# Linewidth and placement error from the dose left by a neighbouring field

## Question

Two EUV fields are stitched side by side in the same resist, which is developed after both exposures. The first field, on the left, leaves an out-of-band background dose beyond its border. The second field then prints a bright feature in this strip. The background is $b_L$ at the feature's left edge and $b_R$ at its right edge. The dose profile of the second exposure has slopes of equal magnitude $G$ at the two edges.

Show by two independent methods that, to first order in the background, the feature widens and shifts by

$$\Delta w=\frac{b_L+b_R}{G},\qquad \Delta c=\frac{b_R-b_L}{2G}.$$

State what each method assumes, and apply the result to a model feature.

## Conventions

The position $x$ increases to the right, and positive $\Delta c$ is a shift to the right. The second exposure alone gives the dose $I(x)$. The background $b(x)$ is expressed as the in-band dose with the same effect on the resist, so that the two doses add. The bright feature is the interval in which the total dose exceeds a threshold $T$.

Without background the edges are $x_L<x_R$, with

$$I(x_L)=I(x_R)=T,\qquad I'(x_L)=G,\qquad I'(x_R)=-G,\qquad G>0.$$

The width is $w=x_R-x_L$ and the centre is $c=(x_L+x_R)/2$. To order the terms, write the total dose as

$$D_\varepsilon(x)=I(x)+\varepsilon\,b(x).$$

The first-order change of a quantity is its derivative with respect to $\varepsilon$ at $\varepsilon=0$, multiplied by $\varepsilon$; the actual background has $\varepsilon=1$. Both $I$ and $b$ are continuously differentiable.

## First derivation: following each edge

Let $X(\varepsilon)$ be the position of one edge. It satisfies

$$I(X)+\varepsilon\,b(X)=T.$$

At $\varepsilon=0$ the derivative of the left side with respect to $X$ is $I'(X)=\pm G$, which is not zero. The implicit function theorem therefore gives a differentiable edge position near $\varepsilon=0$. Differentiating the condition with respect to $\varepsilon$ gives

$$\left[I'(X)+\varepsilon\,b'(X)\right]\frac{dX}{d\varepsilon}+b(X)=0,$$

and at $\varepsilon=0$

$$\frac{dX}{d\varepsilon}=-\frac{b(X)}{I'(X)}.$$

The gradient of the background has dropped out, because it enters multiplied by $\varepsilon$. Inserting the two slopes and setting $\varepsilon=1$ in the first-order term gives

$$\Delta x_L=-\frac{b_L}{G},\qquad \Delta x_R=+\frac{b_R}{G}.$$

A positive background thus moves each edge outward. The width changes by the difference of the displacements and the centre by their mean:

$$\Delta w=\Delta x_R-\Delta x_L=\frac{b_L+b_R}{G},\qquad
\Delta c=\frac{\Delta x_L+\Delta x_R}{2}=\frac{b_R-b_L}{2G}.$$

## Second derivation: moments of the exposed region

This method computes the width and centre from integrals over the whole feature, without solving for edge displacements. Choose a fixed, bounded window that contains the feature, with $I\ne T$ everywhere in it except at $x_L$ and $x_R$. With the unit step $\Theta$, define

$$M_n(\varepsilon)=\int x^n\,\Theta\!\left(D_\varepsilon(x)-T\right)dx,\qquad n=0,1.$$

For a single interval, $M_0$ is its length and $M_1/M_0$ is its midpoint. Hence $w=M_0$ and $c=M_1/M_0$.

**Derivative of the moments.** Replace $\Theta$ by a smooth step $S_\eta(u)$ that rises from 0 to 1 within $|u|<\eta$. Its derivative $s_\eta$ is non-negative and has unit area. The smoothed moments obey

$$\frac{dM_{n,\eta}}{d\varepsilon}=\int x^n\,b(x)\,s_\eta\!\left(D_\varepsilon(x)-T\right)dx.$$

For small $\varepsilon$ and $\eta$ the integrand differs from zero only close to $x_L$ and $x_R$, where $D_\varepsilon$ is strictly monotonic. There the dose excess $u=D_\varepsilon(x)-T$ can serve as the integration variable, with $dx=du/|D_\varepsilon'|$ for increasing $u$:

$$\frac{dM_{n,\eta}}{d\varepsilon}=\sum_{\text{edges}}\int s_\eta(u)\,\frac{x^n\,b(x)}{|D_\varepsilon'(x)|}\,du.$$

The fraction is continuous, so as $\eta\to0$ each integral tends to the fraction's value at $u=0$. The convergence is uniform for $\varepsilon$ near zero, and $M_{n,\eta}\to M_n$. The derivative of the limit is therefore the limit of the derivatives. At $\varepsilon=0$,

$$M_0'=\frac{b_L+b_R}{G},\qquad M_1'=\frac{x_Lb_L+x_Rb_R}{G}.$$

**Width.** Since $w=M_0$, the first expression is $\Delta w$.

**Centre.** Differentiating $c=M_1/M_0$ gives

$$\Delta c=\frac{M_1'-c\,M_0'}{M_0}
=\frac{(x_L-c)\,b_L+(x_R-c)\,b_R}{G\,w}.$$

With $x_L-c=-w/2$ and $x_R-c=+w/2$, the width cancels:

$$\Delta c=\frac{b_R-b_L}{2G}.$$

## What each route assumes

**Both routes** assume additive doses, one threshold for the whole feature, continuously differentiable $I$ and $b$, and edge slopes of equal magnitude. Both keep terms of first order in the background.

**The first route** is local. It uses the dose near each edge and requires a nonzero slope there. Equality of the slopes enters when the two displacements are combined. If the magnitudes are $G_L$ and $G_R$, the same steps give $\Delta x_L=-b_L/G_L$ and $\Delta x_R=b_R/G_R$.

**The second route** is global. It also requires that the window hold a single bright interval and that the dose stay away from the threshold elsewhere in the window. The smooth step is a mathematical aid, removed by the limit $\eta\to0$; it does not represent resist blur.

## Application to a model feature

Measure all doses in units of $T$ and place $x=0$ at the feature's centre before the background is added. Take

$$I(x)=1+v\cos\frac{2\pi x}{p},\qquad b(x)=b_0e^{-x/\ell}.$$

The period is $p=$ 80 nm. The assumed model parameters are the modulation $v=$ 0.8, the background at the centre $b_0=$ 0.04, and its decay length $\ell=$ 300 nm.

The unperturbed edges lie at $x=\mp p/4$, so the width is 40 nm. The edge slope is

$$G=\frac{2\pi v}{p},$$

which is 0.0628 per nm. The edge backgrounds are $b_L=b_0e^{p/(4\ell)}=$ 0.0428 and $b_R=b_0e^{-p/(4\ell)}=$ 0.0374. The result then gives a widening of 1.28 nm and a shift of −0.0425 nm. The negative sign means a shift to the left, towards the first field.

**Second-order check.** Differentiate the edge condition twice and set $\varepsilon=0$:

$$I''\left(\frac{dX}{d\varepsilon}\right)^2+I'\frac{d^2X}{d\varepsilon^2}+2b'\frac{dX}{d\varepsilon}=0.$$

The cosine has $I''=0$ at both edges. Using $dX/d\varepsilon=-b/I'$ and $b'=-b/\ell$, the second-order displacement of either edge is

$$\frac12\frac{d^2X}{d\varepsilon^2}=\frac{b\,b'}{G^2}=-\frac{b^2}{\ell G^2}.$$

The width and centre therefore acquire the additional terms

$$\delta w=\frac{b_L^2-b_R^2}{\ell G^2},\qquad \delta c=-\frac{b_L^2+b_R^2}{2\ell G^2}.$$

The last row of the table comes from solving $I(x)+b(x)=1$ numerically for both edges.

| Calculation | Widening (nm) | Shift (nm) |
|---|---:|---:|
| First order | 1.276 | −0.04247 |
| Through second order | 1.276 | −0.04384 |
| Numerical edges | 1.277 | −0.04389 |

In this model the second-order terms bring both values closer to those from the numerical edges.

The second-order check is extended to other background strengths in the figure, which shows the shift of the centre against $b_0$ for fixed $p=$ 80 nm, $v=$ 0.8 and $\ell=$ 300 nm. As the background grows, the numerical shift bends away from the first-order line, towards larger displacements to the left. The second-order curve follows it more closely but also falls short at the strongest backgrounds.

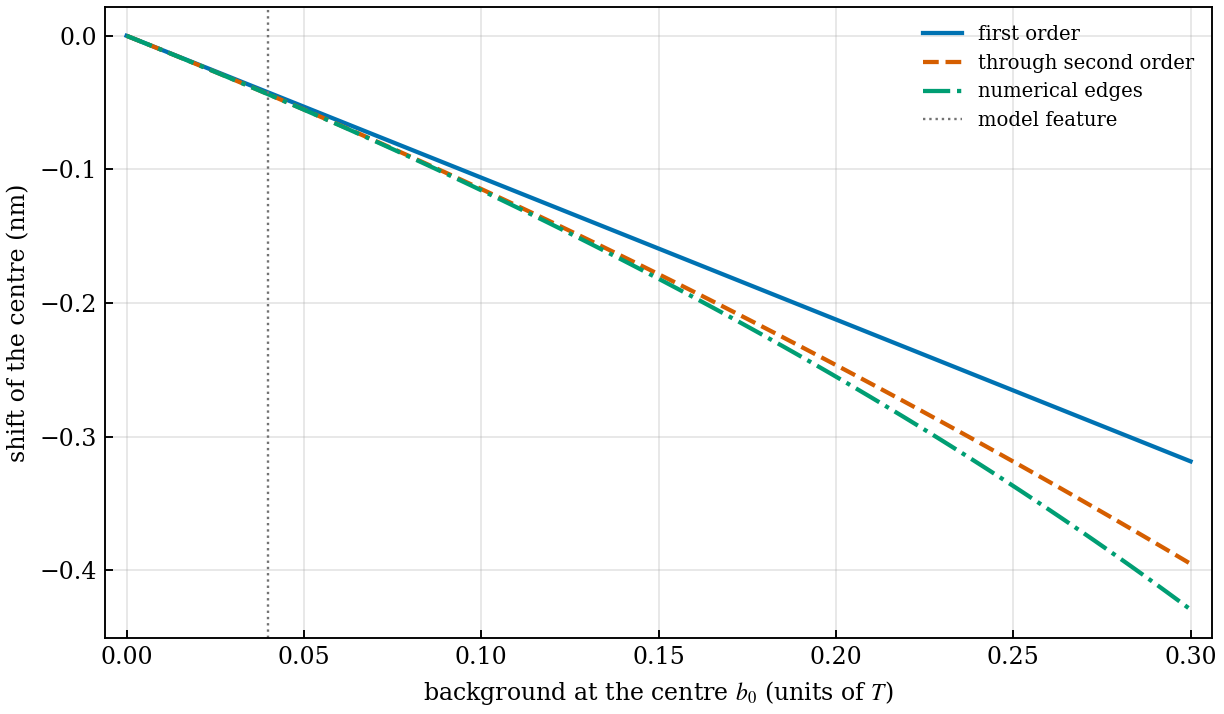

**Answer:** the sum of the edge backgrounds sets the linewidth error, $\Delta w=(b_L+b_R)/G$, and their difference sets the placement error, $\Delta c=(b_R-b_L)/(2G)$.